# Star functions and space-group extinctions

## Premises

**Student:** A crystal potential has the symmetry of the crystal. So I would give the same Fourier coefficient to all reciprocal lattice vectors that a rotation carries into one another. What is wrong with that?

**Lecturer:** It ignores the translation that may accompany the rotation. We start from these premises. The crystal is infinite and periodic, with lattice vectors $\mathbf L$ and a primitive cell of volume $\Omega$. A space-group operation acts on points as

$$\{R|\mathbf t\}\,\mathbf r=R\mathbf r+\mathbf t ,$$

where $R$ is a real orthogonal matrix, proper or improper. The pure translations in the group are the vectors $\mathbf L$. The distinct matrices $R$ form the point group, of order $g$. Two operations with the same $R$ differ by a pure translation, so each $R$ comes with a vector $\mathbf t_R$ that is fixed up to a lattice vector. Applying $\{S|\mathbf t_S\}$ first and $\{R|\mathbf t_R\}$ second gives $RS\mathbf r+R\mathbf t_S+\mathbf t_R$. Hence

$$\mathbf t_{RS}=R\mathbf t_S+\mathbf t_R+\text{a lattice vector}. \tag{1}$$

The function $f$ to be expanded is a scalar, is square integrable over the cell, and is invariant under the whole group:

$$f(R\mathbf r+\mathbf t_R+\mathbf L)=f(\mathbf r)\quad\text{for all }R\text{ and }\mathbf L. \tag{2}$$

Being periodic, it has a Fourier series that converges in the mean square. Our sign convention is

$$f(\mathbf r)=\sum_{\mathbf G}\tilde f(\mathbf G)\,e^{i\mathbf G\cdot\mathbf r},\qquad \tilde f(\mathbf G)=\frac1\Omega\int_{\text{cell}}f(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r , \tag{3}$$

where the reciprocal lattice consists of the vectors $\mathbf G$ with $e^{i\mathbf G\cdot\mathbf L}=1$ for every $\mathbf L$.

**Student:** Before you rotate a $\mathbf G$, show that the result is still in the reciprocal lattice.

**Lecturer:** Undo $\{R|\mathbf t_R\}$, translate by $\mathbf L$, and apply $\{R|\mathbf t_R\}$ again. The net effect is a translation by $R\mathbf L$. It belongs to the group, so $R\mathbf L$ is a lattice vector, and by the same argument so is $R^{-1}\mathbf L$. Orthogonality gives $R\mathbf G\cdot\mathbf L=\mathbf G\cdot R^{-1}\mathbf L$, a multiple of $2\pi$. Since $R$ is invertible, it permutes the reciprocal lattice.

## The phase rule

**Lecturer:** Insert the series (3) into the left side of (2) and use $\mathbf G\cdot R\mathbf r=R^{-1}\mathbf G\cdot\mathbf r$:

$$f(R\mathbf r+\mathbf t_R)=\sum_{\mathbf G}\tilde f(\mathbf G)\,e^{i\mathbf G\cdot\mathbf t_R}\,e^{iR^{-1}\mathbf G\cdot\mathbf r}=\sum_{\mathbf G}\tilde f(R\mathbf G)\,e^{iR\mathbf G\cdot\mathbf t_R}\,e^{i\mathbf G\cdot\mathbf r}.$$

In the second step I renamed the summation variable from $\mathbf G$ to $R\mathbf G$, which the permutation property allows. This series must equal that of $f(\mathbf r)$, and Fourier coefficients are unique. Therefore

$$\boxed{\tilde f(R\mathbf G)=w_R(\mathbf G)\,\tilde f(\mathbf G),\qquad w_R(\mathbf G)=e^{-iR\mathbf G\cdot\mathbf t_R}.} \tag{4}$$

The moduli of the coefficients are equal, as you proposed, but their phases can differ. For a quarter turn about $z$ followed by a quarter of the period $c$ along $z$, a vector with $G_z=2\pi/c$ acquires the factor $e^{-i\pi/2}=-i$.

**Student:** I have two objections. The vector $\mathbf t_R$ is ambiguous by a lattice vector. And I can reach $RS\mathbf G$ in one step or in two, so (4) might give me two different answers.

**Lecturer:** Adding $\mathbf L$ to $\mathbf t_R$ multiplies $w_R$ by $e^{-iR\mathbf G\cdot\mathbf L}=1$, which removes the first objection. For the second, take the scalar product of (1) with $RS\mathbf G$. Up to a multiple of $2\pi$,

$$RS\mathbf G\cdot\mathbf t_{RS}=S\mathbf G\cdot\mathbf t_S+R(S\mathbf G)\cdot\mathbf t_R ,$$

because $R$ preserves scalar products. Exponentiating gives

$$w_{RS}(\mathbf G)=w_R(S\mathbf G)\,w_S(\mathbf G). \tag{5}$$

The left side is the one-step factor and the right side is the two-step factor, so the routes agree.

## Stars and extinctions

**Lecturer:** The *star* of $\mathbf G$ is the set of distinct vectors $R\mathbf G$. They have a common length, and because the matrices form a group, every reciprocal lattice vector lies in one and just one star. The *stabiliser* $\mathcal H$ of $\mathbf G$ is the subgroup of matrices $S$ with $S\mathbf G=\mathbf G$; call its order $n$. Two matrices $R$ and $R'$ give the same image of $\mathbf G$ if and only if $R^{-1}R'$ lies in $\mathcal H$. The point group therefore splits into cosets $R_j\mathcal H$, one for each member $R_j\mathbf G$ of the star, and the star has

$$m=g/n$$

members.

**Student:** Then your rule still contradicts itself. For $S$ in the stabiliser, (4) says that $\tilde f(\mathbf G)$ equals itself times a phase, and nothing forces that phase to be one.

**Lecturer:** Name the phase

$$\chi(S)=w_S(\mathbf G)=e^{-i\mathbf G\cdot\mathbf t_S},\qquad S\in\mathcal H .$$

Your equation reads $[1-\chi(S)]\,\tilde f(\mathbf G)=0$. If $\chi(S)\neq1$, it has the solution $\tilde f(\mathbf G)=0$, and (4) then carries the zero to every member of the star. This is the extinction rule:

$$\boxed{S\mathbf G=\mathbf G\ \text{ and }\ e^{-i\mathbf G\cdot\mathbf t_S}\neq1\ \text{ for some }S\quad\Longrightarrow\quad\tilde f(R\mathbf G)=0\ \text{ for all }R.} \tag{6}$$

We call such a star *extinct* and any other star *surviving*.

**Student:** But $\mathbf t_S$ depends on where I put the origin. Could I remove an extinction by moving it?

**Lecturer:** Put the new origin at $\mathbf r_0$, so that $\mathbf r=\mathbf r'+\mathbf r_0$. The operation becomes $\mathbf r'\to S\mathbf r'+\mathbf t_S+(S-1)\mathbf r_0$. The product $\mathbf G\cdot\mathbf t_S$ gains the term

$$\mathbf G\cdot(S-1)\mathbf r_0=(S^{-1}\mathbf G-\mathbf G)\cdot\mathbf r_0=0 ,$$

since $S^{-1}$ also fixes $\mathbf G$. So $\chi$ is independent of the origin. In particular, if some origin makes every $\mathbf t_R$ a lattice vector, then $\chi=1$ throughout and no star is extinct.

## Star functions

**Student:** You have shown that certain coefficients vanish. You have not shown that you found all the zeros that symmetry forces.

**Lecturer:** For that we construct an invariant function from each surviving star. Define the *star function*

$$\boxed{\Phi_{\mathbf G}(\mathbf r)=\frac1g\sum_R e^{iR\mathbf G\cdot(\mathbf r-\mathbf t_R)}=\frac1g\sum_R w_R(\mathbf G)\,e^{iR\mathbf G\cdot\mathbf r}.} \tag{7}$$

Since $R\mathbf G\cdot(\mathbf r-\mathbf t_R)=\mathbf G\cdot R^{-1}(\mathbf r-\mathbf t_R)$, each term is the plane wave $e^{i\mathbf G\cdot\mathbf r}$ evaluated at the point $\{R|\mathbf t_R\}^{-1}\mathbf r$. Now replace $\mathbf r$ by $\{Q|\mathbf t_Q\}\mathbf r$, for any operation of the group. The product $\{R|\mathbf t_R\}^{-1}\{Q|\mathbf t_Q\}$ is the inverse of an operation whose matrix is $R'=Q^{-1}R$. It equals $\{R'|\mathbf t_{R'}\}^{-1}$ up to a lattice translation, which leaves the plane wave unchanged. As $R$ runs over the point group, so does $R'$. The terms are permuted, and $\Phi_{\mathbf G}$ satisfies (2).

**Student:** Your sum has $g$ terms, but the star has $m$ members. You are counting each plane wave $n$ times.

**Lecturer:** Yes, and those repetitions produce the extinction. Write $R=R_jS$ with $S$ in $\mathcal H$. Equation (5) with $S\mathbf G=\mathbf G$ gives $w_{R_jS}(\mathbf G)=w_{R_j}(\mathbf G)\chi(S)$. With $g=mn$, the sum factorises:

$$\Phi_{\mathbf G}(\mathbf r)=\bar\chi\;\frac1m\sum_{j=1}^{m}w_{R_j}(\mathbf G)\,e^{iR_j\mathbf G\cdot\mathbf r},\qquad \bar\chi=\frac1n\sum_{S\in\mathcal H}\chi(S). \tag{8}$$

For two elements of the stabiliser, (5) gives $\chi(S_0S)=\chi(S_0)\chi(S)$. Multiplication by a fixed $S_0$ permutes the stabiliser, so

$$\chi(S_0)\,\bar\chi=\frac1n\sum_{S\in\mathcal H}\chi(S_0S)=\bar\chi .$$

There are two cases. If some $\chi(S_0)$ differs from one, then $\bar\chi=0$ and $\Phi_{\mathbf G}$ vanishes identically. If every $\chi(S)$ is one, then $\bar\chi=1$ and $\Phi_{\mathbf G}$ is a sum of $m$ distinct plane waves, each with a coefficient of modulus $1/m$.

In the second case $\Phi_{\mathbf G}$ is itself an invariant function whose coefficient at $\mathbf G$ is not zero. Hence the space group forces $\tilde f(\mathbf G)=0$ if and only if the condition in (6) is met.

## The expansion

**Student:** The star functions are invariant, then. Why should they be enough to build every invariant function?

**Lecturer:** Label the stars by $s$, choose a representative $\mathbf G_s$ in each, and write $\Phi_s$ and $m_s$ for its star function and its number of members. The series (3) is orthogonal, so it may be regrouped by stars. Extinct stars contribute nothing, by (6). A surviving star contributes, by (4) and (8),

$$\sum_{j=1}^{m_s}\tilde f(R_j\mathbf G_s)\,e^{iR_j\mathbf G_s\cdot\mathbf r}=\tilde f(\mathbf G_s)\sum_{j=1}^{m_s}w_{R_j}(\mathbf G_s)\,e^{iR_j\mathbf G_s\cdot\mathbf r}=m_s\tilde f(\mathbf G_s)\,\Phi_s(\mathbf r).$$

Adding the stars gives

$$\boxed{f(\mathbf r)=\sum_{s\ \text{surviving}}f_s\,\Phi_s(\mathbf r),\qquad f_s=m_s\,\tilde f(\mathbf G_s).} \tag{9}$$

This holds for every function that meets the premises stated with (2).

**Student:** I expected $f_s$ to be the Fourier coefficient itself. Is the factor $m_s$ consistent with projecting $f$ on $\Phi_s$?

**Lecturer:** It is, because the star functions are not normalised to one. Different stars share no plane wave, so their functions are orthogonal. Within one surviving star there are $m_s$ orthonormal waves, each with squared coefficient $1/m_s^2$. Thus

$$\frac1\Omega\int_{\text{cell}}\Phi_s^*\Phi_{s'}\,d^3r=\frac{\delta_{ss'}}{m_s},\qquad f_s=\frac{m_s}{\Omega}\int_{\text{cell}}\Phi_s^*f\,d^3r . \tag{10}$$

**Student:** And if I choose another representative, say $Q\mathbf G_s$?

**Lecturer:** Equation (5) gives $w_R(Q\mathbf G_s)=w_{RQ}(\mathbf G_s)/w_Q(\mathbf G_s)$. Inserting this in (7) and summing over $RQ$ shows that $\Phi_s$ is divided by $w_Q(\mathbf G_s)$. By (4), $f_s$ is multiplied by the same phase. Their product is unchanged.

**Student:** May I then drop the extinct plane waves from the basis of the one-electron secular equation?

**Lecturer:** That does not follow. Take a local potential $V$ that satisfies (2), and expand a Bloch function of wave vector $\mathbf q$ in the waves $e^{i(\mathbf q+\mathbf G)\cdot\mathbf r}$ with coefficients $C(\mathbf G)$. Projecting the Schrödinger equation, with electron mass $m_e$ and energy $E$, on each wave gives

$$\frac{\hbar^2|\mathbf q+\mathbf G|^2}{2m_e}\,C(\mathbf G)+\sum_{\mathbf G'}\tilde V(\mathbf G-\mathbf G')\,C(\mathbf G')=E\,C(\mathbf G).$$

We assumed invariance for $V$ and made no such assumption for the Bloch function. Rule (6) therefore removes the matrix elements whose *difference* $\mathbf G-\mathbf G'$ lies in an extinct star. Every other potential element, with $\mathbf G-\mathbf G'=R_j\mathbf G_s$, equals $w_{R_j}(\mathbf G_s)V_s/m_s$, so one number per surviving star fixes the whole potential matrix.

## The space group of rutile

**Student:** Show me an operation that actually meets the condition in (6).

**Lecturer:** Take rutile TiO₂, with space group No. 136, $P4_2/mnm$. The lattice is primitive tetragonal, with edges $a,a,c$. Use fractional coordinates $(x,y,z)$ and integer indices $(h,k,l)$, so that

$$\mathbf G=2\pi\left(\frac ha,\frac ka,\frac lc\right),\qquad \mathbf G\cdot\mathbf r=2\pi(hx+ky+lz).$$

Put the origin at an inversion centre of site symmetry $mmm$, and let $\boldsymbol\tau=(\tfrac12,\tfrac12,\tfrac12)$. The $g=16$ operations are:

| Images $R(x,y,z)$ | $\mathbf t_R$ |
|---|---|
| $(x,y,\pm z)$, $(-x,-y,\pm z)$, $(y,x,\pm z)$, $(-y,-x,\pm z)$ | $0$ |
| $(-y,x,\pm z)$, $(y,-x,\pm z)$, $(x,-y,\pm z)$, $(-x,y,\pm z)$ | $\boldsymbol\tau$ |

Each matrix acts on $(h,k,l)$ by the same signed permutation as on $(x,y,z)$. In the first row $w_R=1$. In the second row $R\mathbf G\cdot\boldsymbol\tau=\pi(\pm h\pm k\pm l)$, and signs do not change the parity of a sum of integers, so

$$w_R=\eta\equiv(-1)^{h+k+l}.$$

The operation $(\tfrac12-y,\tfrac12+x,\tfrac12+z)$ is the $4_2$ screw: a quarter turn about the line $x=0$, $y=\tfrac12$, with an advance of $c/2$. Its matrix fixes $(0,0,l)$, where $\chi=(-1)^l$. Hence $(0,0,l)$ is extinct for odd $l$.

The operation $(\tfrac12+x,\tfrac12-y,\tfrac12+z)$ is the $n$ glide: a reflection in the plane $y=\tfrac14$, with a shift of $(\tfrac12,0,\tfrac12)$. Its matrix fixes $(h,0,l)$, where $\chi=(-1)^{h+l}$. Hence $(h,0,l)$ is extinct for odd $h+l$, and so is $(0,h,l)$, which lies in the same star. The case $h=0$ reproduces the extinctions of the screw.

**Student:** You tried two operations out of sixteen. The others might extinguish more.

**Lecturer:** Then we sum all sixteen in (7). Write $X=2\pi x$, $Y=2\pi y$, $Z=2\pi z$. The two signs of $z$ give a factor $2\cos lZ$, and opposite vectors in the basal plane pair into cosines:

$$\Phi_{hkl}=\tfrac14\cos lZ\,\big[\cos(hX+kY)+\cos(kX+hY)+\eta\cos(hX-kY)+\eta\cos(kX-hY)\big].$$

The addition theorem for the cosine turns this into

$$\Phi_{hkl}=\begin{cases}\tfrac12\cos lZ\,[\cos hX\cos kY+\cos kX\cos hY], & h+k+l\text{ even},\\[4pt] -\tfrac12\cos lZ\,[\sin hX\sin kY+\sin kX\sin hY], & h+k+l\text{ odd}.\end{cases} \tag{11}$$

Every star has one representative with $h\ge k\ge0$ and $l\ge0$. The even form equals one at the origin, so it survives. The odd form vanishes identically when $k=0$. For $k>0$ its two products are either equal, if $h=k$, or orthogonal, and in neither case do they cancel. So a vector of this reciprocal lattice is extinct if and only if $h+k+l$ is odd and $hk=0$. The glide and its partner account for all of these.

Your first proposal fails on the star of $(1,1,1)$. Equal coefficients would give $\cos X\cos Y\cos Z$. The screw sends $(X,Y,Z)$ to $(\pi-Y,\pi+X,\pi+Z)$ and reverses the sign of that product. It leaves $\Phi_{111}=-\sin X\sin Y\cos Z$ unchanged.

## A numerical illustration

**Student:** I want to check this against a potential whose coefficients I can find without the phase rule.

**Lecturer:** Take the compiled lattice constants of rutile at 295 K, $a$ = 4.59308 Å and $c$ = 2.95889 Å (Burdett 1987). They give $\Omega=a^2c$ = 62.4 Å³. On this lattice we build a model potential from Gaussian wells $-D\,e^{-d^2/2\sigma^2}$, where $d$ is the distance from the centre of a well.

Wells of type A sit at $(0,0,0)$ and $(\tfrac12,\tfrac12,\tfrac12)$. Wells of type B sit at $\pm(u,u,0)$ and $(\tfrac12\pm u,\tfrac12\mp u,\tfrac12)$. The sixteen operations permute each set, up to lattice vectors, so the potential satisfies (2). The assumed parameters are $u$ = 0.3, $\sigma$ = 0.5 Å, $D_A$ = 20 eV and $D_B$ = 10 eV. The potential values below belong to this model and are not properties of TiO₂.

In (3), the cell integral of a periodically repeated well equals the integral of one well over all space. That is a product of three Gaussian integrals, multiplied by $e^{-i\mathbf G\cdot\mathbf r_j}$ for a well at $\mathbf r_j$. Summing over the six wells gives

$$\tilde V(\mathbf G)=-\frac{(2\pi\sigma^2)^{3/2}}{\Omega}\,e^{-G^2\sigma^2/2}\,(D_AF_A+D_BF_B), \tag{12}$$

$$F_A=1+\eta,\qquad F_B=2\cos[2\pi u(h+k)]+2\eta\cos[2\pi u(h-k)].$$

For $\eta=-1$ and $hk=0$, both $F_A$ and $F_B$ vanish whatever the value of $u$. This is the extinction found from (11).

Now truncate the series at $\hbar^2G^2/2m_e\le$ 60 eV. We have

$$\frac{\hbar^2G^2}{2m_e}=E_a(h^2+k^2)+E_c\,l^2 ,$$

with $E_a=2\pi^2\hbar^2/(m_ea^2)$ = 7.13 eV and $E_c=2\pi^2\hbar^2/(m_ec^2)$ = 17.2 eV. The cutoff excludes representatives with $h\ge3$ or $l\ge2$, and also $(2,2,1)$. Eleven stars remain. Their functions come from (11), their Fourier coefficients from (12), and $V_s=m_s\tilde V(\mathbf G_s)$ from (9).

| $hkl$ | $\hbar^2G^2/2m_e$ (eV) | $m_s$ | $\Phi_s$ | $\tilde V(\mathbf G_s)$ (eV) | $V_s$ (eV) |
|---|---|---|---|---|---|
| 000 | 0 | 1 | $1$ | −2.52 | −2.52 |
| 100 | 7.13 | 4 | extinct (glide) | 0 | 0 |
| 110 | 14.3 | 4 | $\cos X\cos Y$ | −0.866 | −3.46 |
| 001 | 17.2 | 2 | extinct (screw, glide) | 0 | 0 |
| 101 | 24.3 | 8 | $\tfrac12(\cos X+\cos Y)\cos Z$ | −0.393 | −3.14 |
| 200 | 28.5 | 4 | $\tfrac12(\cos2X+\cos2Y)$ | −0.0945 | −0.378 |
| 111 | 31.4 | 8 | $-\sin X\sin Y\cos Z$ | 0.407 | 3.25 |
| 210 | 35.6 | 8 | $-\tfrac12(\sin2X\sin Y+\sin X\sin2Y)$ | −0.219 | −1.75 |
| 201 | 45.7 | 8 | extinct (glide) | 0 | 0 |
| 211 | 52.8 | 16 | $\tfrac12(\cos2X\cos Y+\cos X\cos2Y)\cos Z$ | −0.279 | −4.46 |
| 220 | 57.0 | 4 | $\cos2X\cos2Y$ | −0.321 | −1.29 |

**Student:** $F_A$ vanishes for every odd $h+k+l$, including 111 and 210. Why are those stars not extinct?

**Lecturer:** The A wells by themselves are invariant under the pure translation $\boldsymbol\tau$, which is not an operation of this space group. The B wells lack that symmetry and supply both coefficients. They also display the phase rule: (12) gives 0.407 eV at $(1,1,1)$ and −0.407 eV at $(1,-1,1)$. The glide matrix connects these two vectors, and (4) requires the factor $\eta=-1$ between them.

The coefficients at $(1,1,1)$ and $(1,-1,1)$ stay mirror images of each other when we plot (12) against $u$, with $\sigma$ = 0.5 Å and $D_B$ = 10 eV held fixed. They vanish at $u=0$ and $u=\tfrac12$, where the B wells also become invariant under $\boldsymbol\tau$. The coefficient at $(1,0,0)$, whose star is extinct, is zero for every $u$.

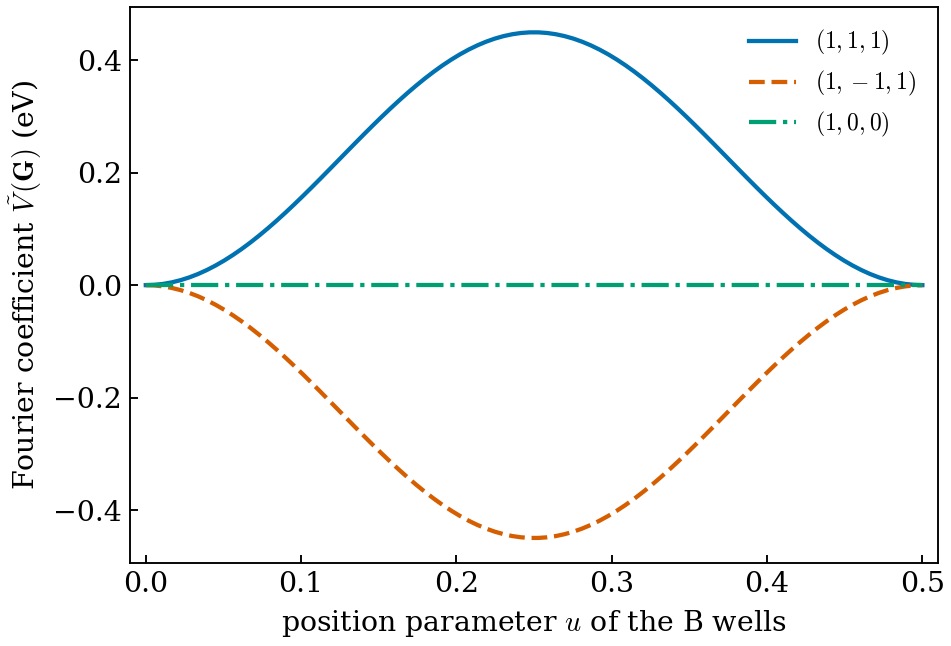

**Student:** Then the last check is to add up the plane waves one by one and compare with the star expansion.

**Lecturer:** The cutoff sphere contains 67 reciprocal lattice vectors. Of these, 14 lie in the three extinct stars, and the other 53 form eight surviving stars. Take the point $(x,y,z)$ = (0.1, 0.2, 0.3). Summing $\tilde V(\mathbf G)e^{i\mathbf G\cdot\mathbf r}$ over all 67 vectors, with each coefficient taken from (12), gives −1.1584 eV. Summing the eight terms $V_s\Phi_s$ of the table gives −1.1584 eV. Eight real numbers thus specify the truncated model potential throughout the crystal.